## Saturable sites and the permeation time lag of an oxide membrane

### The membrane and its time lag

A free-standing oxide film occupies $0\le x\le L$ and is held at a uniform, constant temperature. It contains oxidant in two forms: mobile molecules of concentration $C(x,t)$ and immobilised molecules of concentration $S(x,t)$, both counted per unit volume of oxide. The mobile form diffuses with a constant diffusivity $D$, so that the flux in the direction of increasing $x$ is $J=-D\,\partial C/\partial x$. Immobilisation is reversible and no oxidant is consumed. Conservation of molecules then requires

$$
\frac{\partial}{\partial t}(C+S)=D\,\frac{\partial^2C}{\partial x^2}. \tag{1}
$$

The film is initially empty, $C=S=0$. For $t>0$ the gas on the upstream side maintains $C(0,t)=C_0$, and the downstream face is kept at $C(L,t)=0$. We take the profiles to approach a steady state at long times.

Let $Q(t)$ be the number of molecules per unit area that have left the downstream face by time $t$. The steady flux $J_\infty$ and the time lag $\tau$ are defined by the long-time asymptote $Q\to J_\infty(t-\tau)$. For fast linear equilibrium, $S=KC$, they are

$$
J_\infty=\frac{DC_0}{L},\qquad \tau_0=\frac{(1+K)L^2}{6D}. \tag{2}
$$

The assumption examined here is linearity: that the ratio $S/C$ has the same value $K$ however much oxidant is already immobilised. To find where it enters, we derive Eq. (2) while postponing any choice of the relation between $S$ and $C$.

### Where linearity enters

In the steady state the left side of Eq. (1) vanishes, so the mobile profile is a straight line:

$$
C_\infty(x)=C_0\left(1-\frac{x}{L}\right).
$$

Its flux is $DC_0/L$. The immobile form has dropped out, and the steady flux therefore does not depend on linearity.

For the lag, multiply Eq. (1) by $x$ and integrate across the film. Integration by parts and the boundary values give

$$
\frac{d}{dt}\int_0^L x\,(C+S)\,dx
=D\left[x\frac{\partial C}{\partial x}-C\right]_0^L
=DC_0-L\,J(L,t).
$$

Integrating in time from the empty state, we obtain

$$
Q(t)=\frac{DC_0}{L}\,t-\frac{1}{L}\int_0^L x\,(C+S)\,dx .
$$

At long times the last integral tends to its steady value, and comparison with $J_\infty(t-\tau)$ yields

$$
\tau=\frac{1}{DC_0}\int_0^L x\,\bigl[C_\infty(x)+S_\infty(x)\bigr]\,dx. \tag{3}
$$

The lag is thus the first moment of the stored oxidant, taken about the upstream face and divided by $DC_0$. No rate of exchange between the two forms appears in Eq. (3). In the steady state the net rate of immobilisation vanishes at each depth, so $S_\infty$ is the equilibrium value belonging to $C_\infty$, whether that equilibrium is reached quickly or slowly.

Linearity enters at the last step, when we put $S_\infty=KC_\infty$. Since $\int_0^L x(1-x/L)\,dx=L^2/6$, Eq. (3) then gives $\tau_0$.

### A finite number of sites

To drop linearity, let immobilisation take place on identical, independent sites of uniform density $N$, each able to hold one molecule. Their occupation is taken not to affect $D$. With a capture coefficient $k_a$ and a release rate $k_d$,

$$
\frac{\partial S}{\partial t}=k_aC\,(N-S)-k_dS .
$$

Setting the right side to zero gives the Langmuir isotherm

$$
S=\frac{KC}{1+KC/N},\qquad K=\frac{k_aN}{k_d}. \tag{4}
$$

From here on $K$ means the dilute limit of $S/C$, and the linear law is recovered as $N\to\infty$ at fixed $K$. The departure from linearity is governed by the parameter

$$
y=\frac{KC_0}{N},
$$

which is the immobile concentration that the linear law would demand at the upstream face, divided by the site density. The fraction of sites occupied at that face in the steady state is $y/(1+y)$.

Introduce $u=1-x/L$, so that $C_\infty=C_0u$ and $S_\infty=KC_0u/(1+yu)$. Equation (3) becomes

$$
\tau=\frac{L^2}{6D}\bigl[1+Kf(y)\bigr],\qquad
f(y)=6\int_0^1\frac{u(1-u)}{1+yu}\,du. \tag{5}
$$

The substitution $w=1+yu$ reduces the integral to elementary terms:

$$
f(y)=\frac{6}{y^3}\int_1^{1+y}\left(2+y-w-\frac{1+y}{w}\right)dw
=\frac{6}{y^3}\left[y+\frac{y^2}{2}-(1+y)\ln(1+y)\right]. \tag{6}
$$

The integral in Eq. (5) shows that $f(0)=1$, that $f$ decreases as $y$ grows, and that $0<f<3/y$. At fixed $K$, saturation therefore shortens the lag, from $\tau_0$ at small $y$ towards the site-free value $L^2/(6D)$ at large $y$.

### The first correction and its remainder

Insert the identity

$$
\frac{1}{1+yu}=1-yu+\frac{y^2u^2}{1+yu}
$$

into Eq. (5). With $6\int_0^1u^2(1-u)\,du=1/2$, this gives

$$
f(y)=1-\frac{y}{2}+r(y),\qquad
r(y)=6y^2\int_0^1\frac{u^3(1-u)}{1+yu}\,du .
$$

The term linear in $y$ is the first correction to the lag:

$$
\Delta\tau_1=-\frac{KyL^2}{12D}=-\frac{K^2C_0L^2}{12ND},
\qquad
\frac{\Delta\tau_1}{\tau_0}=-\frac{K}{1+K}\,\frac{y}{2}. \tag{7}
$$

Each factor in the relative correction follows from Eq. (5). The sites account for the fraction $K/(1+K)$ of the linear lag. To first order, the immobile concentration falls short of its linear value by the fraction $yu$. The weight $6u(1-u)$ is symmetric about the midplane, so the mean shortfall is the one at $u=1/2$, namely $y/2$.

The remainder can be bounded. The denominator $1+yu$ lies between 1 and $1+y$, and $6\int_0^1u^3(1-u)\,du=3/10$. For $y>0$, therefore,

$$
\frac{3y^2}{10(1+y)}<r(y)<\frac{3y^2}{10}.
$$

Writing $\tau=\tau_0+\Delta\tau_1+\delta$, with $\delta=KL^2r/(6D)$, we find

$$
0<\frac{\delta}{|\Delta\tau_1|}<\frac{3y}{5}. \tag{8}
$$

Equation (7) thus overstates the shortening, by less than the fraction $3y/5$ of its own size.

The sign of the correction depends on the convention for $K$. If the linear formula is instead evaluated with the ratio at the upstream face, $K_{\mathrm f}=K/(1+y)$, then $Kf=K_{\mathrm f}\,[1+y/2+O(y^2)]$. The lag is longer than that estimate, because $S/C$ in the interior exceeds its value at the face.

### Size of the correction for oxygen in a thin oxide

Consider O₂ crossing a film of thickness 1000 nm at 900 °C, with $K$ = 3. For a model oxide at this temperature we assume a diffusivity $D$ = 3 × 10⁻⁹ cm²/s, an upstream mobile concentration $C_0$ = 5 × 10¹⁶ cm⁻³ and a site density $N$ = 10¹⁸ cm⁻³. The temperature acts through these parameters and $K$, and the numbers below are properties of the model.

The steady flux is 1.50 × 10¹² cm⁻² s⁻¹, with or without saturation. The site-free lag is 0.556 s, and linear immobilisation raises it to $\tau_0$ = 2.22 s.

The saturation parameter is $y$ = 0.15, so that 13 % of the sites at the upstream face are occupied. By Eq. (7), the first correction shortens the lag by 0.125 s, or 5.6 %, to 2.097 s. The closed form, Eqs. (5) and (6), gives $\tau$ = 2.107 s. The remainder is 0.0102 s, below the bound of 0.0112 s set by Eq. (8). The relative correction contains neither $D$ nor $L$; at the given $K$ it is fixed by the assumed ratio $C_0/N$.

The saturation parameter $y$ is varied in the plot of the lag, with $K$ = 3 and $L^2/(6D)$ = 0.556 s held fixed. The closed form falls steadily from $\tau_0$ and stays between the first-order result $\tau_0+\Delta\tau_1$ below it and the upper bound $\tau_0+\Delta\tau_1(1-3y/5)$ from Eq. (8). The three curves are still close together at the example's $y$ = 0.15, but at larger $y$ the first correction increasingly overstates the shortening.

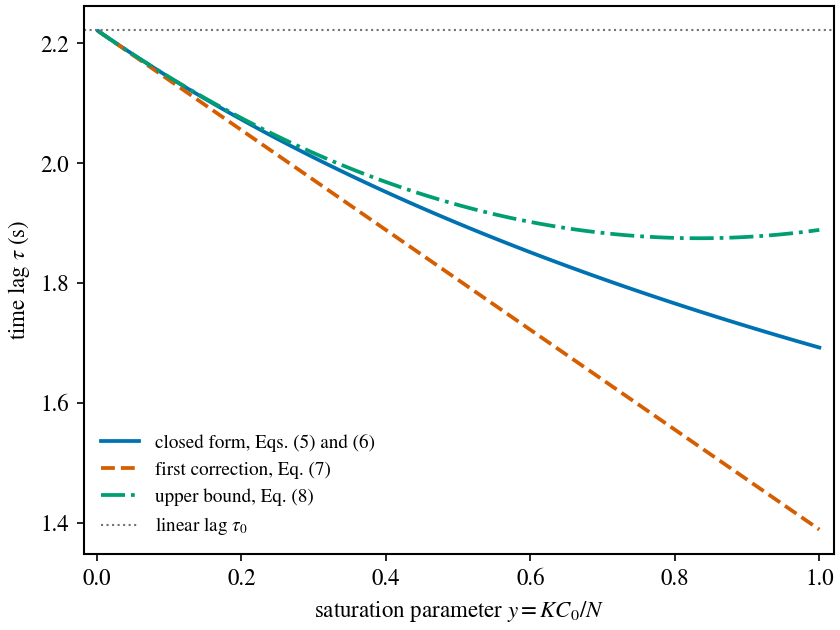

If the mobile form obeys Henry's law, $C_0$ is proportional to the upstream pressure. The linear lag $\tau_0$ is independent of that pressure, whereas the lag with saturable sites falls as the pressure rises:

| Pressure relative to the case above | $y$ | $\tau_0+\Delta\tau_1$ (s) | $\tau$ (s) | $\delta/\lvert\Delta\tau_1\rvert$ | Bound $3y/5$ |
|---|---|---|---|---|---|
| 1/5 | 0.030 | 2.197 | 2.198 | 0.0176 | 0.0180 |
| 1 | 0.15 | 2.097 | 2.107 | 0.0819 | 0.0900 |
| 5 | 0.75 | 1.597 | 1.786 | 0.303 | 0.450 |

The correction also carries over to transport parameters inferred from the lag. Solving the linear formula for the diffusivity, with the dilute $K$ known, gives $D_{\mathrm{app}}=(1+K)L^2/(6\tau)=D\,\tau_0/\tau$. In the middle row this is 5.4 % too high. The steady flux fixes the product $DC_0$, so the inferred mobile concentration is $C_0\,\tau/\tau_0$, which is 5.2 % too low.

Finally, since $\delta$ is positive, the true fractional shortening is smaller than $Ky/[2(1+K)]$. A sufficient condition for the lag to lie within a fraction $\varepsilon$ of $\tau_0$ is therefore

$$
N\ge\frac{K^2C_0}{2(1+K)\,\varepsilon}.
$$

For a tolerance of 1 % at the assumed $C_0$, the right side is 5.62 × 10¹⁸ cm⁻³.